# Gel point and weight-average size of mixed-cresol novolacs

**Student:** Each formaldehyde joins two phenol units. If I start from separate units and never close a loop, every bridge lowers the number of molecules by one. With $r$ formaldehydes per phenol unit, $U$ units end up in $U-rU$ molecules, so the mean size is

$$\bar n=\frac{U}{U-rU}=\frac{1}{1-r}.$$

That diverges at $r=1$. Why should a novolac gel at any smaller $r$?

**Lecturer:** Your average gives every molecule one vote, so a free phenol counts as much as a huge branched molecule. Give every phenol unit one vote instead. If molecule $j$ contains $n_j$ units, a randomly chosen unit lies in molecule $j$ with probability $n_j/\sum_i n_i$. The expected size of its molecule is then

$$N=\frac{\sum_j n_j^2}{\sum_j n_j}=\bar n+\frac{\operatorname{Var}(n)}{\bar n}.$$

The second form follows on dividing numerator and denominator by the number of molecules and writing the mean square as $\bar n^2+\operatorname{Var}(n)$. The variance can diverge while $\bar n$ is still finite.

**Student:** You call that a weight average, but a cresol is heavier than a phenol.

**Lecturer:** Here the weight of a molecule is its number of phenolic units, whatever their methyl groups. The methylene bridges are not counted. With that convention $N$ is the weight-average size.

## The premises

**Student:** Then state what you assume before you compute anything.

**Lecturer:** Four premises.

1. **Units and sites.** There are $U$ phenolic units. An open site is an ortho or para ring position that carries hydrogen before the reaction. A fraction $x_f$ of the units has $f$ open sites, with $f\le 3$. The averages are
$$f_n=\langle f\rangle=\sum_f x_f f>0,\qquad f_w=\frac{\langle f^2\rangle}{\langle f\rangle}=\frac{\sum_f x_f f^2}{\sum_f x_f f}.$$
2. **Full formaldehyde use.** All $B=rU$ formaldehyde molecules end as methylene bridges, each between two open sites:
$$2\,\mathrm{ArH}+\mathrm{CH_2O}\rightarrow \mathrm{Ar{-}CH_2{-}Ar}+\mathrm{H_2O}.$$
A site carries at most one bridge.
3. **Equal reactivity.** Every unreacted site has the same chance of reacting, whatever unit it sits on and whatever has happened to the other sites of that unit.
4. **No rings of bridged units.** When a molecule is traced from unit to unit, each new bridge leads to a unit not met before. The size $U$ goes to infinity at fixed $r$ and fixed $x_f$, and the mean is computed for the resulting tree.

**Student:** How does the first premise treat the cresols?

**Lecturer:** Count positions. In m-cresol the methyl group sits on neither an ortho nor the para position, so $f=3$, as in phenol. In o-cresol it occupies an ortho position and in p-cresol the para position, so $f=2$ for both.

## Step 1: the chance that a site is bridged

**Lecturer:** There are $S=Uf_n$ open sites at the start. The $B$ bridges occupy $2B=2rU$ of them. The occupied fraction is

$$p=\frac{2rU}{Uf_n}=\frac{2r}{f_n}.$$

Since $p\le 1$, full use of the formaldehyde requires $r\le f_n/2$.

**Student:** A fraction is not an independent probability. You fixed the total number of bridges, so finding one occupied site makes the next one slightly less likely to be occupied.

**Lecturer:** Correct for finite $U$, so let us follow the correction. By premise 3, exchanging the labels of any two sites leaves the statistics of the reaction unchanged. Any set of $B$ disjoint pairs of sites can be turned into any other such set by relabelling. Hence all these sets are equally probable.

Suppose I have inspected $k$ sites, including the partners of all occupied ones, and found $b$ of them occupied. The remaining $B-b/2$ bridges are still distributed uniformly over the remaining $S-k$ sites. The next site is therefore occupied with probability

$$\frac{2B-b}{S-k}\;\longrightarrow\;\frac{2B}{S}=p\qquad(U\to\infty,\ k,b\ \text{fixed}).$$

The limit does not depend on $k$ or $b$. In the limit, newly inspected sites are occupied independently, each with probability $p$.

**Student:** But your uniform pairing lets a bridge return to a unit already found. That contradicts premise 4.

**Lecturer:** Compute the chance. If the next site is occupied, its partner is equally likely to be any of the other $S-k-1$ uninspected sites. After $m$ units have been found, at most $3m$ sites belong to them. The chance of returning is at most

$$\frac{3m}{S-k-1}\;\longrightarrow\;0\qquad(U\to\infty,\ m,k\ \text{fixed}).$$

So the pairing and the tree agree for any fixed number of traced units. Premise 4 states that I take this limit first and average afterwards.

## Step 2: what sits at the other end of a bridge

**Student:** At the other end I find a random unit, so it has $f$ sites with probability $x_f$.

**Lecturer:** You find a random *site*, and a unit with three sites offers three chances to be found. There are $Ux_f f$ sites on units of type $f$, out of $Uf_n$ sites in all. The partner unit has type $f$ with probability

$$w_f=\frac{Ux_f f}{Uf_n}=\frac{x_f f}{f_n}.$$

These probabilities add up to 1, because $\sum_f x_f f=f_n$. The mean number of sites on a unit reached through a bridge is

$$\sum_f w_f f=\frac{\sum_f x_f f^2}{f_n}=f_w.$$

That is where $f_w$ comes from.

**Student:** Is the difference between $f_w$ and $f_n$ worth carrying?

**Lecturer:** It has a definite sign. From $\langle f^2\rangle=f_n^2+\operatorname{Var}(f)$,

$$f_w=f_n+\frac{\operatorname{Var}(f)}{f_n}\ge f_n.$$

The two agree if and only if all units have the same number of sites. For a true mixture, replacing $f_w$ by $f_n$ undercounts the onward branches.

## Step 3: count the units generation by generation

**Lecturer:** Choose a unit at random and call it the root. Let $Z_g$ be the number of units separated from it by $g$ bridges. The root has type $f$ with probability $x_f$, and each of its $f$ sites is occupied with probability $p$. Therefore

$$\langle Z_1\rangle=\sum_f x_f f\,p=f_n p=2r.$$

**Student:** I can see that without probability. Each of the $rU$ bridges has two ends, so the average number of bridge ends per unit is $2r$.

**Lecturer:** Yes, and the two counts agree. Now stand on a unit in generation $g\ge1$. One of its sites holds the bridge through which we arrived. The other $f-1$ sites have not been inspected, so each is occupied with probability $p$. Averaging over the type of this unit gives the mean number of onward bridges:

$$q=\sum_f w_f\,(f-1)\,p=p\,(f_w-1)=\frac{2r(f_w-1)}{f_n}.$$

**Student:** Why not multiply by $f_w$? The unit has that many sites on average.

**Lecturer:** Because the arrival site leads back to the previous generation. Counting it again would count the parent as its own grandchild. For the root no site is used for arrival, which is why its factor is $f_np$ and not $q$.

**Student:** And does the type of the parent affect the type of the child?

**Lecturer:** No. The partner site is drawn from all uninspected sites, and in the limit this gives $w_f$ whatever the parent was. So every unit beyond the root has the same mean number $q$ of onward neighbours. Given $Z_g$, the expected size of the next generation is $qZ_g$. Averaging over $Z_g$,

$$\langle Z_{g+1}\rangle=q\,\langle Z_g\rangle
\quad\Rightarrow\quad
\langle Z_g\rangle=2r\,q^{\,g-1},\qquad g\ge1.$$

## Step 4: add the generations

**Lecturer:** The molecule consists of the root and all generations. All $Z_g$ are non-negative, so the mean of their sum equals the sum of their means, even if that sum is infinite:

$$N=1+\sum_{g=1}^{\infty}\langle Z_g\rangle=1+2r\sum_{g=1}^{\infty}q^{\,g-1}.$$

Stopping after $m$ generations gives, for $q\ne1$,

$$1+2r\,\frac{1-q^m}{1-q}.$$

For $0\le q<1$ the power $q^m$ tends to zero, and

$$\boxed{\,N=1+\frac{2r}{1-\dfrac{2r(f_w-1)}{f_n}}\,}$$

**Student:** If I insert a large $r$, this formula gives a negative size.

**Lecturer:** Then $q>1$ and the series that led to the formula does not converge. For $r>0$ and $q\ge1$ its terms do not decrease to zero, so the sum is infinite. The boxed expression holds for $q<1$. The boundary $q=1$ lies at

$$\boxed{\,r_c=\frac{f_n}{2(f_w-1)}\,}$$

for $f_w>1$. With this definition $q=r/r_c$, and the size takes the short form

$$N=1+\frac{2r}{1-r/r_c},\qquad 0\le r<r_c.$$

**Student:** Can the mixture reach $r_c$ in every case? You said that $r$ cannot exceed $f_n/2$.

**Lecturer:** Compare the two. The condition $r_c\le f_n/2$ means $f_w-1\ge1$, or $f_w\ge2$. If $f_w<2$, the sites run out before the average diverges. If $f_w=2$, the divergence falls at the point where every site is used. If $f_w>2$, there is a range of allowed $r$ beyond $r_c$.

## Step 5: why the divergence is the gel point

**Student:** An infinite average is not the same as an infinite molecule. A distribution with a long tail can have an infinite mean although every molecule is finite.

**Lecturer:** A fair objection. Define the gel point as the value of $r$ above which a randomly chosen unit has a positive chance of belonging to an unlimited molecule. Our tree beyond the root is a Galton–Watson branching process: each unit has an independent number of onward neighbours with the same distribution and mean $q$. The theorem for such processes states that a line dies out with certainty for $q<1$, and survives forever with positive probability for $q>1$. For $f_w>2$ the crossing from one case to the other lies at $q=1$, hence at $r=r_c$.

**Student:** Show me the change for phenol alone, without leaning on the theorem's statement about $q$.

**Lecturer:** Let $u$ be the probability that a unit reached through a bridge starts a finite branch. It has two other sites. Each is either open, with probability $1-p$, or leads to another finite branch, with probability $pu$. Thus

$$u=(1-p+pu)^2.$$

Set $y=1-p+pu$, so that $u=y^2$ and $py^2-y+1-p=0$. This factors as $(y-1)(py-1+p)=0$. The solutions are

$$u=1\qquad\text{and}\qquad u=\left(\frac{1-p}{p}\right)^2.$$

The probability of a finite branch is the smaller solution. To see this, let $u_m$ be the probability that the branch ends within $m$ generations. It starts from $u_0=0$ and obeys $u_{m+1}=(1-p+pu_m)^2$. The right side increases with $u_m$, so the sequence rises and cannot pass the smaller solution. Its limit solves the equation, so it is that solution. The second solution is below 1 when $p>1/2$. With $p=2r/3$ this means $r>3/4$, which is the value of $r_c$ for $f_n=f_w=3$.

## A mixture of two cresols

**Student:** In phenol alone $f_n$ and $f_w$ coincide. Give me a case that would expose a mistake between them.

**Lecturer:** Take a fraction $x$ of m-cresol and $1-x$ of p-cresol, under the same premises. Then

$$f_n=3x+2(1-x)=2+x,\qquad
f_w=\frac{9x+4(1-x)}{2+x}=\frac{4+5x}{2+x}.$$

Subtracting 1 gives $f_w-1=(2+4x)/(2+x)$, and so

$$r_c=\frac{(2+x)^2}{4(1+2x)}.$$

For $x=0$ this is 1, the value for chains of two-site units. For $x=1$ it is $3/4$. In between,

$$\frac{dr_c}{dx}=\frac{(2+x)(x-1)}{2(1+2x)^2}<0\qquad(0\le x<1),$$

so within the model each added share of m-cresol lowers the formaldehyde ratio at which the resin gels.

## A second route for three-site units

**Student:** I would still like $N$ from the distribution of sizes, without adding generations.

**Lecturer:** For phenol alone, let $P_n$ be the probability that a random unit belongs to a molecule of $n$ units. Define $G(s)=\sum_n P_n s^n$, and let $A(s)$ be the corresponding function for a branch entered through a bridge. Each unit contributes one factor $s$. A branch unit has two further sites and the root has three, so

$$A=s\,(1-p+pA)^2,\qquad G=s\,(1-p+pA)^3.$$

With $y=1-p+pA$ the first equation becomes $psy^2-y+1-p=0$. The root that tends to $1-p$ as $s\to0$ is

$$y(s)=\frac{1-\sqrt{1-4p(1-p)s}}{2ps},\qquad G(s)=s\,y(s)^3.$$

Below the gel point $p<1/2$, so the square root at $s=1$ is $1-2p$ and $y(1)=1$. Differentiating the quadratic equation at $s=1$ gives

$$p+2p\,y'(1)-y'(1)=0\quad\Rightarrow\quad y'(1)=\frac{p}{1-2p}.$$

The mean size is therefore

$$N=G'(1)=1+3y'(1)=1+\frac{3p}{1-2p}=\frac{1+p}{1-2p}.$$

Insert $p=2r/3$: the result is $1+2r/(1-4r/3)$, which is the boxed formula for $f_n=f_w=3$.

## Numerical illustration: phenol alone

**Student:** Now put in numbers for phenol with three open sites.

**Lecturer:** Every unit has $f=3$, so $f_n=f_w=3$. The gel point of the model is $r_c=3/[2(3-1)]$, or 0.750 formaldehydes per phenol. Choose a ratio of 0.6, which lies below it.

| Quantity | Formula | Value |
|---|---|---|
| Occupied fraction of sites | $p=2r/3$ | 0.400 |
| Onward neighbours per unit | $q=2p$ | 0.800 |
| Mean size, one vote per molecule | $\bar n=1/(1-r)$ | 2.50 |
| Mean size, one vote per unit | $N=1+2r/(1-q)$ | 7 |
| Share of phenol units without a bridge | $P_1=(1-p)^3$ | 0.216 |

**Student:** And if I add a little more formaldehyde?

**Lecturer:** At a ratio of 0.7, still below $r_c$, your average rises to 3.33 units per molecule, while $N$ rises to 22 units. The first average stays finite at $r_c$, where it equals 4; the second diverges there.

How do the two averages part company as the gel point approaches? The plot shows both on a logarithmic size axis for phenol alone, with three open sites per unit and $r$ running from 0 to just below $r_c=$ 0.750. They start together at a single unit, but $N$ climbs ever more steeply towards $r_c$, while $\bar n$ stays within a few units.

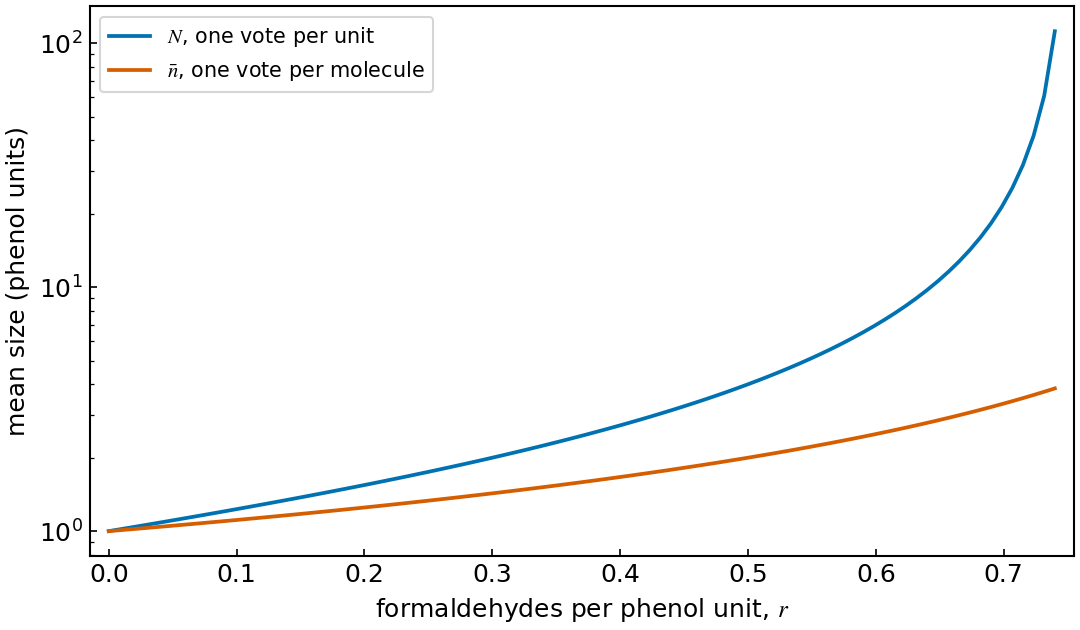

